# Temperature rise in a Roots stage compressed by backflow

## Problem

A deep silicon etcher exhausts SF₆ through a Roots stage, a gas cooler and a backing pump, in this order. The two counter-rotating rotors of the stage close pockets of gas against the casing and carry them from inlet to outlet without changing their volume. The exhaust is taken to be the SF₆ feed alone, without etch products.

SF₆ is represented by a model ideal gas with an assumed constant heat-capacity ratio. The pumps are model pumps with assumed parameters. All numerical results belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| SF₆ flow, as a volume flow at standard conditions | $q$ | 15 cm³/s | given |
| Standard temperature | $T_0$ | 273.15 K | given |
| Standard pressure | $p_0$ | 101325 Pa | given |
| Inlet temperature | $T_1$ | 300 K | given |
| Highest permitted outlet temperature | $T_{\max}$ | 500 K | given |
| Heat-capacity ratio of the model SF₆ | $\gamma$ | 1.1 | assumed |
| Heat-capacity ratio of a model purge gas | $\gamma_d$ | 1.4 | assumed |
| Swept volume of the stage per unit time | $S_{\rm th}$ | 0.3 m³/s | assumed |
| Revolutions per unit time | $f$ | 50 s⁻¹ | assumed |
| Pockets per revolution, both rotors together | $z$ | 4 | assumed |
| Pumping speed of the backing pump | $S_b$ | 0.05 m³/s | assumed |
| Thermal conductance to the casing, for part (h) | $G$ | 0.5 W/K | assumed |

The gas constant is $R$ = 8.314 J/(mol K). One sccm is one cm³ per minute at $T_0$ and $p_0$, so the feed is 900 sccm.

**Tasks**

- (a) Find the inlet pressure $p_1$ and the outlet pressure $p_2$ of the stage.
- (b) Derive the shaft power. Find the mean drive torque.
- (c) Derive the outlet temperature $T_2$ from the energy balance of the stage.
- (d) Follow one pocket through the backflow. Find the amount that flows back, and recover $T_2$.
- (e) Compare with isentropic compression between the same pressures. Find the entropy production.
- (f) Find the largest pressure ratio that keeps $T_2\le T_{\max}$. For the given pumps, find the largest purge flow that may be added at the inlet.
- (g) Remove the cooler and find the new steady state.
- (h) Restore the cooler and let the outlet gas lose heat through $G$. Find the temperature rise.

## Premises and conventions

1. The gas is ideal, with constant molar heat capacities $c_v$ and $c_p=c_v+R$. Molar energy and enthalpy are $u=c_vT$ and $h=c_pT$.
2. Operation is periodic. Flows, power and torque are averages over the pocket cycle.
3. The inlet and outlet lines are large, well-mixed reservoirs at $(p_1,T_1)$ and $(p_2,T_2)$, with $p_2>p_1$. Kinetic and potential energy of the gas in the lines are left out.
4. The stage is adiabatic: up to the cooler, the gas exchanges no heat with rotors, casing or line. Part (h) changes this premise.
5. The stage is leak-free: no gas passes the clearances, and the rotors carry none from outlet to inlet. Each pocket fills to $p_1$.
6. There is no internal compression: a closed pocket keeps its volume $V$. When it opens to the outlet, pressure equalisation and mixing in it are complete before its volume starts to fall.
7. Bearings, gears and seals are frictionless.
8. The cooler returns the gas to $T_1$ without a pressure drop. The backing pump removes the volume $S_b$ per unit time, at the pressure and temperature of the gas that reaches it.

Work counts as positive when done on the gas. Abbreviations:

$$r=\frac{p_2}{p_1},\qquad k=\frac{S_{\rm th}}{S_b},\qquad c=\frac{c_p}{R}=\frac{\gamma}{\gamma-1}.$$

It follows that $c_v/R=c-1=c/\gamma$. For the model gas, $c$ = 11 and $c_p$ = 91.5 J/(mol K).

## Solution

### (a) Pressures

The molar flow follows from the equation of state at standard conditions:

$\dot n=\dfrac{p_0q}{RT_0}$ = (101325 Pa × 1.50 × 10⁻⁵ m³/s) / (8.314 J/(mol K) × 273.15 K) = 6.69 × 10⁻⁴ mol/s.

The throughput at the inlet temperature is

$Q=\dot nRT_1$ = 1.67 Pa m³/s.

The stage moves $zf$ pockets per unit time, so $S_{\rm th}=zfV$ and

$V$ = 0.3 m³/s / (4 × 50 s⁻¹) = 0.00150 m³.

A pocket grows from zero volume to $V$ at pressure $p_1$ and takes in an amount $n_1$. This gas brings the enthalpy $n_1c_pT_1$ and does the work $p_1V=n_1RT$ on the rotor, where $T$ is the temperature of the filled pocket. The first law reads

$$n_1c_vT=n_1c_pT_1-n_1RT,$$

so $T=T_1$. Each pocket therefore holds $n_1=p_1V/(RT_1)$, and by premise 5 all of it is delivered:

$$\dot n=zfn_1=\frac{p_1S_{\rm th}}{RT_1}.\tag{1}$$

The backing pump takes the same molar flow at $p_2$ and, behind the cooler, at $T_1$:

$$\dot n=\frac{p_2S_b}{RT_1}.\tag{2}$$

Equations (1) and (2) give $p_1S_{\rm th}=p_2S_b=Q$, hence $r=k$. In numbers:

- $p_1$ = 1.67 Pa m³/s / (0.3 m³/s) = **5.56 Pa**
- $p_2$ = 1.67 Pa m³/s / (0.05 m³/s) = **33.4 Pa**
- $r$ = 6
- $n_1$ = 3.35 × 10⁻⁶ mol

### (b) Shaft power

The rotors do the work $-\int p\,dV'$ on the gas in a pocket of momentary volume $V'$. One cycle has four steps.

| Step | Volume | Pressure | Work by the rotors |
|---|---|---|---|
| Filling | $0\to V$ | $p_1$ | $-p_1V$ |
| Transport | $V$ | $p_1$ | $0$ |
| Backflow | $V$ | $p_1\to p_2$ | $0$ |
| Discharge | $V\to0$ | $p_2$ | $+p_2V$ |

The pressure rises in the third step, at constant volume, because gas streams in from the outlet line. The rotors then push the whole volume $V$ out against $p_2$. The cycle is a rectangle in the pressure–volume plane, with area

$$W=(p_2-p_1)V.$$

Without friction the shaft supplies this work $zf$ times per unit time:

$$\boxed{P=S_{\rm th}\,(p_2-p_1)}\tag{3}$$

Equation (3) contains neither a heat capacity nor a temperature. At given pressures the power is the same for every gas.

- $W$ = 27.8 Pa × 0.00150 m³ = 41.7 mJ
- $P$ = 0.3 m³/s × 27.8 Pa = **8.35 W**

The mean torque at the drive, for both rotors together, is

$M=\dfrac{P}{2\pi f}$ = 8.35 W / (2π × 50 s⁻¹) = **0.0266 N m**.

### (c) Outlet temperature

Take a control volume around the stage and the outlet line, ending ahead of the cooler. The backflow stays inside it. The flow $\dot n$ enters at $T_1$ and leaves at $T_2$. No heat crosses the boundary, and the stored energy returns to the same value after each cycle. The first law for steady flow gives

$$\dot n\,c_p\,(T_2-T_1)=P.\tag{4}$$

Insert (1) and (3):

$$\frac{p_1S_{\rm th}}{RT_1}\,c_p\,(T_2-T_1)=S_{\rm th}(p_2-p_1).$$

The swept volume cancels. With $R/c_p=(\gamma-1)/\gamma$,

$$\boxed{\frac{T_2}{T_1}=1+\frac{\gamma-1}{\gamma}\left(\frac{p_2}{p_1}-1\right)=1+\frac{r-1}{c}}\tag{5}$$

This result holds under premises 1 to 7. In numbers:

$T_2-T_1$ = 300 K × (6 − 1) / 11 = **136 K**, so $T_2$ = **436 K**.

This is below $T_{\max}$. For a check with (4), the heat-capacity flow is

$\dot nc_p$ = 6.69 × 10⁻⁴ mol/s × 91.5 J/(mol K) = 0.0612 W/K,

and 8.35 W / (0.0612 W/K) = 136 K.

The power is set by the pressure difference, the temperature rise by the pressure ratio. Doubling the SF₆ feed with the same pumps doubles $p_1$, $p_2$ and $P$. It leaves $r=k$, and with it $T_2$, unchanged.

### (d) One pocket during backflow

Before it opens, the pocket holds $n_1$ at $(p_1,T_1)$. An amount $n_b$ then enters from the outlet line and brings the enthalpy $c_pT_2$ per mole. In this part $T_2$ is treated as unknown.

The energy of an ideal gas in the volume $V$ is $U=nc_vT=pV/(\gamma-1)$. The pocket is rigid and adiabatic during this step, so the rise of $U$ equals the enthalpy brought in:

$$\frac{(p_2-p_1)V}{\gamma-1}=n_bc_pT_2.$$

Use $(\gamma-1)c_p=\gamma R$ and divide by $n_1=p_1V/(RT_1)$:

$$\frac{n_b}{n_1}=\frac{r-1}{\gamma}\,\frac{T_1}{T_2}.\tag{6}$$

After mixing, the pocket holds $n_1+n_b$ at $p_2$. The equation of state gives its temperature:

$$T_m=\frac{p_2V}{(n_1+n_b)R}=\frac{r\,T_1}{1+n_b/n_1}.\tag{7}$$

The discharge is adiabatic and at constant pressure, so the gas leaves the pocket at $T_m$. In each cycle the outlet line receives $n_1+n_b$ at $T_m$. It gives $n_b$ to the next pocket and $n_1$ to the cooler, both at $T_2$. Its energy is periodic, which requires

$$(n_1+n_b)\,c_pT_m=(n_b+n_1)\,c_pT_2,\qquad\text{so}\qquad T_m=T_2.$$

Put $T_m=T_2$ in (7) and insert (6):

$$T_2+\frac{r-1}{\gamma}\,T_1=r\,T_1,$$

$$\frac{T_2}{T_1}=r-\frac{r-1}{\gamma}=1+\frac{\gamma-1}{\gamma}(r-1).$$

This is (5) again, obtained without the shaft power (3). In numbers:

$n_b/n_1$ = (5 / 1.1) × (300 K / 436 K) = **3.125**.

Thus $n_b$ = 1.05 × 10⁻⁵ mol, and (7) returns $T_m$ = 436 K. Of the gas that a pocket discharges, 75.8 % had entered it from the outlet side.

The energy account of one pocket cycle is:

| Item | Expression | Energy in mJ |
|---|---|---|
| Enthalpy in, from the inlet | $n_1c_pT_1=c\,p_1V$ | 91.8 |
| Enthalpy in, by backflow | $n_bc_pT_2=(c-1)(p_2-p_1)V$ | 417.3 |
| Net work of the rotors | $(p_2-p_1)V$ | 41.7 |
| Enthalpy out, by discharge | $(n_1+n_b)c_pT_2=c\,p_2V$ | 550.9 |

The first three entries add up to the fourth. The backflow enthalpy is taken from the outlet line and returned to it within the cycle, so it does not appear in (4).

### (e) Comparison with isentropic compression

The molar entropy of the ideal gas changes by

$$\Delta s=c_p\ln\frac{T}{T_1}-R\ln\frac{p}{p_1}.$$

Setting $\Delta s=0$ at $p=p_2$ gives the isentropic outlet temperature. The balance (4) then gives the power for the same molar flow:

$$T_s=T_1\,r^{1/c},\qquad P_s=\dot nc_p(T_s-T_1)=p_1S_{\rm th}\,c\,\bigl(r^{1/c}-1\bigr).$$

Define the isentropic efficiency as $\eta=P_s/P$. With $P=p_1S_{\rm th}(r-1)$,

$$\eta=\frac{c\,(r^{1/c}-1)}{r-1}.\tag{8}$$

Expansion about $r=1$, with $1-1/c=1/\gamma$, gives

$$\eta=1-\frac{r-1}{2\gamma}+O\bigl((r-1)^2\bigr).$$

The two powers therefore agree to first order in $r-1$. At the present ratio:

- $T_s$ = 353 K, a rise of 53.1 K against 136 K with backflow
- $P_s$ = 0.0612 W/K × 53.1 K = 3.25 W
- $\eta$ = 3.25 W / 8.35 W = **0.389**

The stage is adiabatic, so the entropy gained by the through-flow is the entropy produced. Per mole delivered, and in units of $R$, it is

$$\sigma=\frac{\Delta s}{R}=c\ln\left(1+\frac{r-1}{c}\right)-\ln r=c\ln\frac{T_2}{T_s}.\tag{9}$$

It vanishes at $r=1$, and its slope is

$$\frac{d\sigma}{dr}=\frac{c}{c+r-1}-\frac1r=\frac{(c-1)(r-1)}{r\,(c+r-1)}.$$

Since $c>1$, the slope is positive for $r>1$. Hence $\sigma>0$, $T_2>T_s$ and $\eta<1$ for every $r>1$. Here $\sigma$ = 2.33, and the rate of entropy production is

$\dot nR\sigma$ = 0.00556 W/K × 2.33 = **0.0130 W/K**.

To locate its source, let $s_1$ and $s_2$ be the molar entropies in the inlet and outlet lines. During backflow the entropy of the pocket goes from $n_1s_1$ to $(n_1+n_b)s_2$, while the outlet line gives up $n_bs_2$. The net gain is $n_1(s_2-s_1)$. This is the whole production of one cycle, so all of it arises in the backflow step with its mixing.

### (f) Temperature limit and purge gas

By (5), $T_2$ rises with $r$. The condition $T_2\le T_{\max}$ becomes

$$r\le r_{\max}=1+c\left(\frac{T_{\max}}{T_1}-1\right).\tag{10}$$

$r_{\max}$ = 1 + 11 × (500 K / 300 K − 1) = **8.33**.

With the cooler in place $r=k$, so the backing pump must have

$S_b\ge S_{\rm th}/r_{\max}$ = 0.0360 m³/s.

At the given feed, the largest permitted pressure difference is $p_1(r_{\max}-1)$ = 40.8 Pa.

Now keep the given pumps and add purge gas at $T_1$ ahead of the stage, with standard volume flow $q_d$. Its mole fraction is $x=q_d/(q+q_d)$. The enthalpies of ideal gases add, so the mixture has

$$c_{\rm mix}=(1-x)\,c+x\,c_d,\qquad c_d=\frac{\gamma_d}{\gamma_d-1}.$$

Here $c_d$ = 3.50, which is smaller than $c$. By (1) and (2), both pressures grow by the factor $1/(1-x)$, and their ratio remains $k$. Equation (5) becomes

$$T_2-T_1=T_1\,\frac{k-1}{c_{\rm mix}}.\tag{11}$$

This purge raises the outlet temperature. The shaft power grows by the factor $1/(1-x)$, while the heat-capacity flow grows by the smaller factor $c_{\rm mix}/[c\,(1-x)]$. The limit requires

$$c_{\rm mix}\ge c_{\min}=\frac{(k-1)\,T_1}{T_{\max}-T_1},\qquad x\le x_{\max}=\frac{c-c_{\min}}{c-c_d}.$$

In numbers:

- $c_{\min}$ = 5 × 300 K / (200 K) = 7.50
- $x_{\max}$ = (11 − 7.50) / (11 − 3.50) = 0.467
- $q_{d,\max}=q\,x_{\max}/(1-x_{\max})$ = 13.1 cm³/s = **788 sccm**

At this purge flow the inlet pressure is 10.4 Pa and the shaft power is 15.6 W.

### (g) Cooler removed

Return to the SF₆ feed without purge. Equation (1) is unchanged, and so is $p_1$. The backing pump now receives gas at $T_2$, so (2) is replaced by

$$\dot n=\frac{p_2S_b}{RT_2}.$$

With $\theta=T_2/T_1$, comparison with (1) gives $r=k\theta$. Hotter gas needs a higher pressure to pass the backing pump, and by (5) a higher pressure makes the gas hotter. Both relations hold when

$$\theta=1+\frac{k\theta-1}{c}.\tag{12}$$

Multiply by $c$ and collect terms: $(c-k)\,\theta=c-1$. For $1<k<c$,

$$\frac{T_2}{T_1}=\frac{c-1}{c-k},\qquad r=\frac{k\,(c-1)}{c-k}.\tag{13}$$

For $k\ge c$, the right side of (12) is $(1-1/c)+(k/c)\,\theta$, which exceeds $\theta$ for every $\theta>0$. The adiabatic model without a cooler then has no steady state.

The given pumps have $k$ = 6, below $c$ = 11, so (13) applies:

- $T_2$ = 300 K × (11 − 1) / (11 − 6) = **600 K**
- $r$ = 12 and $p_2$ = 66.8 Pa
- $P$ = 0.3 m³/s × 61.2 Pa = 18.4 W

This temperature exceeds $T_{\max}$. Solving (13) for $k$ at the limit gives

$$k\le c-(c-1)\,\frac{T_1}{T_{\max}}.$$

The right side equals 5. Without the cooler the backing pump must have $S_b\ge$ 0.0600 m³/s, against 0.0360 m³/s with it.

### (h) Heat loss to the casing

Restore the cooler and change premise 4: the gas in the outlet line, ahead of the cooler, loses the heat flow $G\,(T_2-T_1)$ to a casing held at $T_1$. The pockets still fill at $T_1$. Equations (1), (2) and (3) are therefore unchanged, and so are $p_1$, $p_2$ and $P$. The balance (4) gains one term:

$$\dot nc_p(T_2-T_1)=P-G\,(T_2-T_1).$$

Hence

$$T_2-T_1=\frac{P}{\dot nc_p+G}=\frac{T_1\,(r-1)/c}{1+G/(\dot nc_p)}.\tag{14}$$

For $G\ge0$, the adiabatic rise of (5) is an upper bound on (14). The rise is at least $9/10$ of that bound when $G\le\dot nc_p/9$, which here is 0.00680 W/K.

The assumed conductance gives $G/(\dot nc_p)$ = 8.17, and

$T_2-T_1$ = 8.35 W / (0.0612 W/K + 0.5 W/K) = **14.9 K**.

The casing takes 7.44 W of the shaft power, and the gas carries the remaining 0.910 W to the cooler. Unlike the adiabatic rise, this rise depends on the feed: at fixed $k$ and $G$ it grows with $\dot n$ and tends to the value from (5) as $G/(\dot nc_p)\to0$.

The adiabatic stage reaches $T_{\max}$ at $k$ = 5 without the cooler and only at $k$ = 8.33 with it, while isentropic compression with $r=k$ and the stage with heat loss stay well below the limit over the range shown. The figure plots the outlet temperature on a logarithmic axis against $k$, varied through $S_b$ at the given SF₆ feed without purge, with $T_1$ = 300 K, $\gamma$ = 1.1 and, for the heat loss, $G$ = 0.5 W/K. The vertical line marks the given pumps, $k$ = 6.

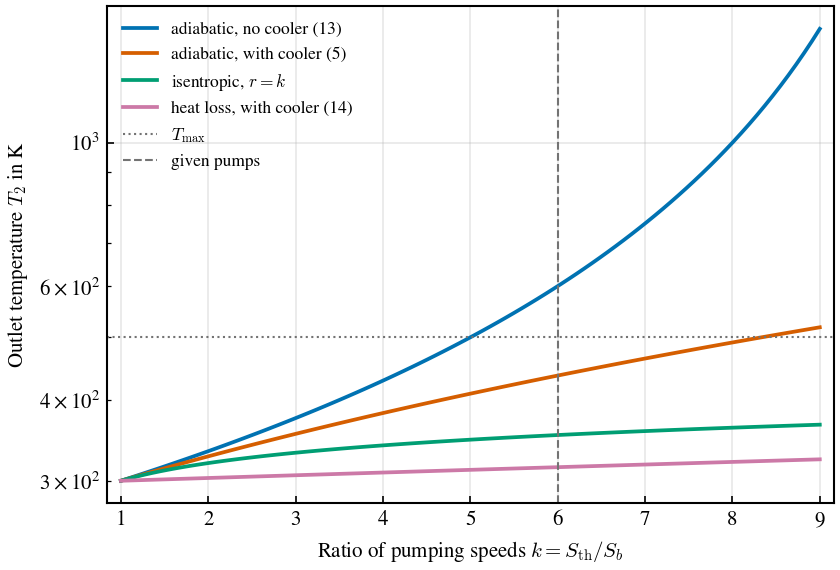

## Results for the model

| Case | $p_2/p_1$ | Power in W | $T_2$ in K |
|---|---|---|---|
| Adiabatic Roots stage, with cooler | 6 | 8.35 | 436 |
| Isentropic compression, same pressures | 6 | 3.25 | 353 |
| Adiabatic Roots stage, with cooler and largest purge | 6 | 15.6 | 500 |
| Adiabatic Roots stage, no cooler | 12 | 18.4 | 600 |
| Roots stage with heat loss through $G$, with cooler | 6 | 8.35 | 315 |